# Thermal stress between two tin grains with crossed c axes

## Question

I am modelling a tin solder joint that consists of two grains bonded side by side along a flat boundary. One grain has its c axis along the boundary, the other has its c axis across it. How large is the stress in each grain after cooling, and which grain is in tension?

**Geometry.** The boundary is the plane $z=0$. Each grain is a bar of length $L=$ 200 µm along $x$, width $w=$ 100 µm along $y$ and thickness $h=$ 50 µm along $z$.

- Grain 1 fills $0<z<h$. Its c axis lies along $x$.
- Grain 2 fills $-h<z<0$. Its c axis lies along $z$, and one of its a axes lies along $x$.

**Holding.** The end faces sit on two rigid plates that stay parallel, so the pair cannot bend. The plates can move freely along $x$, and no net force acts on them. Plates and bond leave the grains free to contract sideways, so the stress acts along $x$ alone.

**Temperature.** The pair is free of stress at 400 K and is cooled uniformly to 300 K.

**Material.** Both grains are model crystals of tetragonal class 4/mmm with these assumed constants, taken as independent of temperature:

| Assumed quantity | Value |
|---|---|
| expansion coefficient across the c axis, $\alpha_a$ | 15 µm/(m K) |
| expansion coefficient along the c axis, $\alpha_c$ | 30 µm/(m K) |
| Young's modulus of grain 1 along $x$, $E_1$ | 70 GPa |
| Young's modulus of grain 2 along $x$, $E_2$ | 25 GPa |

The response is linear elastic, without plastic flow or creep. My attempt was $\sigma=E\,|\alpha_c-\alpha_a|\,|\Delta T|$. It gives 105 MPa with $E_1$ but 37.5 MPa with $E_2$. Which one is right?

I would also like to know the change in length of the joint and the couple that the plates must supply.

## Answer

Neither. Each grain carries a stress of magnitude **27.6 MPa**: grain 1 is in tension and grain 2 in compression. Your formula holds one grain at the other's free length, whereas here both grains deform until their forces balance.

I count tensile stress and elongation as positive, and $\Delta T$ is the final minus the initial temperature:

$\Delta T=$ 300 K − 400 K = −100 K.

### 1. Expansion along a tilted direction

Take a line of length $\ell$ at angle $u$ to the c axis. Its components are $\ell\cos u$ along c and $\ell\sin u$ across c. After a temperature change its length is

$$
\ell'=\ell\sqrt{(1+\alpha_c\Delta T)^2\cos^2u+(1+\alpha_a\Delta T)^2\sin^2u}.
$$

To first order in $\Delta T$ this is $\ell'=\ell\,[1+\alpha(u)\Delta T]$ with

$$
\alpha(u)=\alpha_c\cos^2u+\alpha_a\sin^2u=\alpha_a+(\alpha_c-\alpha_a)\cos^2u .
$$

The angle that matters is the one between the c axis and $x$, the direction in which the grains share their length. It is $u_1=0$ for grain 1 and $u_2=90^\circ$ for grain 2. Hence

- $\alpha_1=\alpha_c=$ 30 µm/(m K),
- $\alpha_2=\alpha_a=$ 15 µm/(m K).

### 2. Equal length and balanced forces

The parallel plates give both grains the same total strain $\varepsilon$ along $x$. The elastic part is what remains after the free thermal strain is subtracted, so Hooke's law for stress along $x$ alone reads

$$
\sigma_1=E_1(\varepsilon-\alpha_1\Delta T),\qquad
\sigma_2=E_2(\varepsilon-\alpha_2\Delta T).
$$

No net force acts on a plate, and the two cross-sections $wh$ are equal:

$$
\sigma_1wh+\sigma_2wh=0\quad\Rightarrow\quad\sigma_2=-\sigma_1 .
$$

Inserting Hooke's law and solving for the common strain gives

$$
\varepsilon=\frac{E_1\alpha_1+E_2\alpha_2}{E_1+E_2}\,\Delta T .
$$

The common strain is thus the mean of the free strains weighted by stiffness. Put back into the first stress, it yields

$$
\sigma_1=\frac{E_1E_2}{E_1+E_2}(\alpha_2-\alpha_1)\Delta T .
$$

With $\alpha_1-\alpha_2=(\alpha_c-\alpha_a)(\cos^2u_1-\cos^2u_2)$, the magnitude in either grain is

$$
\boxed{|\sigma|=\frac{E_1E_2}{E_1+E_2}\,|\alpha_c-\alpha_a|\,|\cos^2u_1-\cos^2u_2|\,|\Delta T|}
$$

For your orientations the cosine factor equals 1.

### 3. The stresses

The combined modulus is

$E_1E_2/(E_1+E_2)=$ (70 GPa × 25 GPa) / (95 GPa) = 18.4 GPa.

The difference between the free thermal strains is

$(\alpha_2-\alpha_1)\Delta T=$ (−15 µm/(m K)) × (−100 K) = 0.00150.

Their product is the stress in grain 1:

$\sigma_1=$ 18.4 GPa × 0.00150 = **27.6 MPa**, and $\sigma_2=$ **−27.6 MPa**.

The signs follow from the free lengths. On cooling, grain 1 would shrink more than grain 2 because $\alpha_c>\alpha_a$ in this model. The plates hold it longer than its free length, which puts it in tension, and they hold grain 2 shorter than its free length.

### 4. Where your two values come from

The elastic strains have magnitudes

- grain 1: $|\sigma|/E_1=$ 3.95 × 10⁻⁴,
- grain 2: $|\sigma|/E_2=$ 0.00111.

They add up to the mismatch of 0.00150. Your formula assigns the whole mismatch to one grain. That is the limit in which the other grain is infinitely stiff: for $E_1\to\infty$ the combined modulus tends to $E_2$, and for $E_2\to\infty$ it tends to $E_1$.

Compared with your formula, taken once with $E_1$ and once with $E_2$, the stress from the force balance is lower at every $E_1$ plotted; $E_2=$ 25 GPa and the thermal mismatch of 0.00150 are held fixed. It follows the $E_1$ line when grain 1 is much the softer and levels off towards the $E_2$ line when grain 1 is much the stiffer. Your joint, at $E_1=$ 70 GPa, lies between these limits, so neither of your values applies.

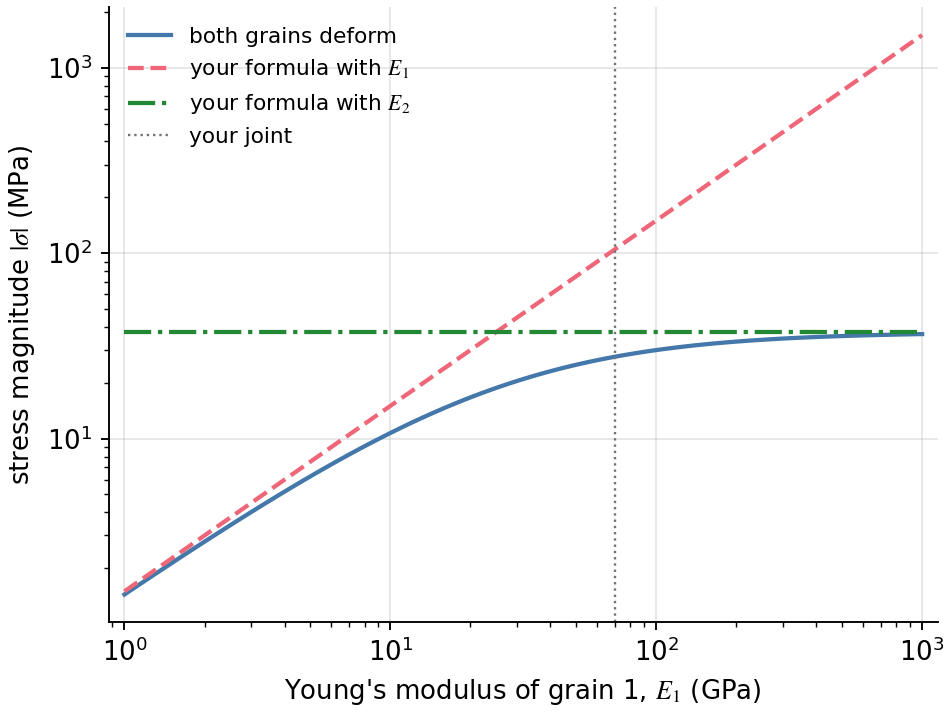

### 5. Change in length

The common strain is

$\varepsilon=$ (70 GPa × 30 µm/(m K) + 25 GPa × 15 µm/(m K)) / (95 GPa) × (−100 K) = −0.00261.

The length therefore changes by

$\Delta L=\varepsilon L=$ −0.00261 × 200 µm = **−0.521 µm**.

### 6. The couple that prevents bending

The force in each grain has the magnitude

$F=|\sigma|wh=$ 27.6 MPa × 100 µm × 50 µm = 0.138 N.

The plates pull on grain 1 and push on grain 2. The resultants act at the mid-thicknesses $z=+h/2$ and $z=-h/2$, a distance $h$ apart. The net force vanishes, but the couple does not:

$$
M=w\int_{-h}^{h}\sigma(z)\,z\,dz=\sigma_1wh^2=Fh .
$$

Here $M=$ 0.138 N × 50 µm = **6.91 × 10⁻⁶ N m**. Without this couple from the plates, the state of uniform stress in each grain would not be in equilibrium.

### 7. Check by energy

The elastic energy of the pair as a function of the common strain is

$$
U(\varepsilon)=\frac{Lwh}{2}\left[E_1(\varepsilon-\alpha_1\Delta T)^2+E_2(\varepsilon-\alpha_2\Delta T)^2\right].
$$

Its derivative is $dU/d\varepsilon=Lwh(\sigma_1+\sigma_2)$, and its second derivative $Lwh(E_1+E_2)$ is positive. The minimum of the energy therefore lies where the forces balance, which returns the strain of step 2 and with it the same stresses.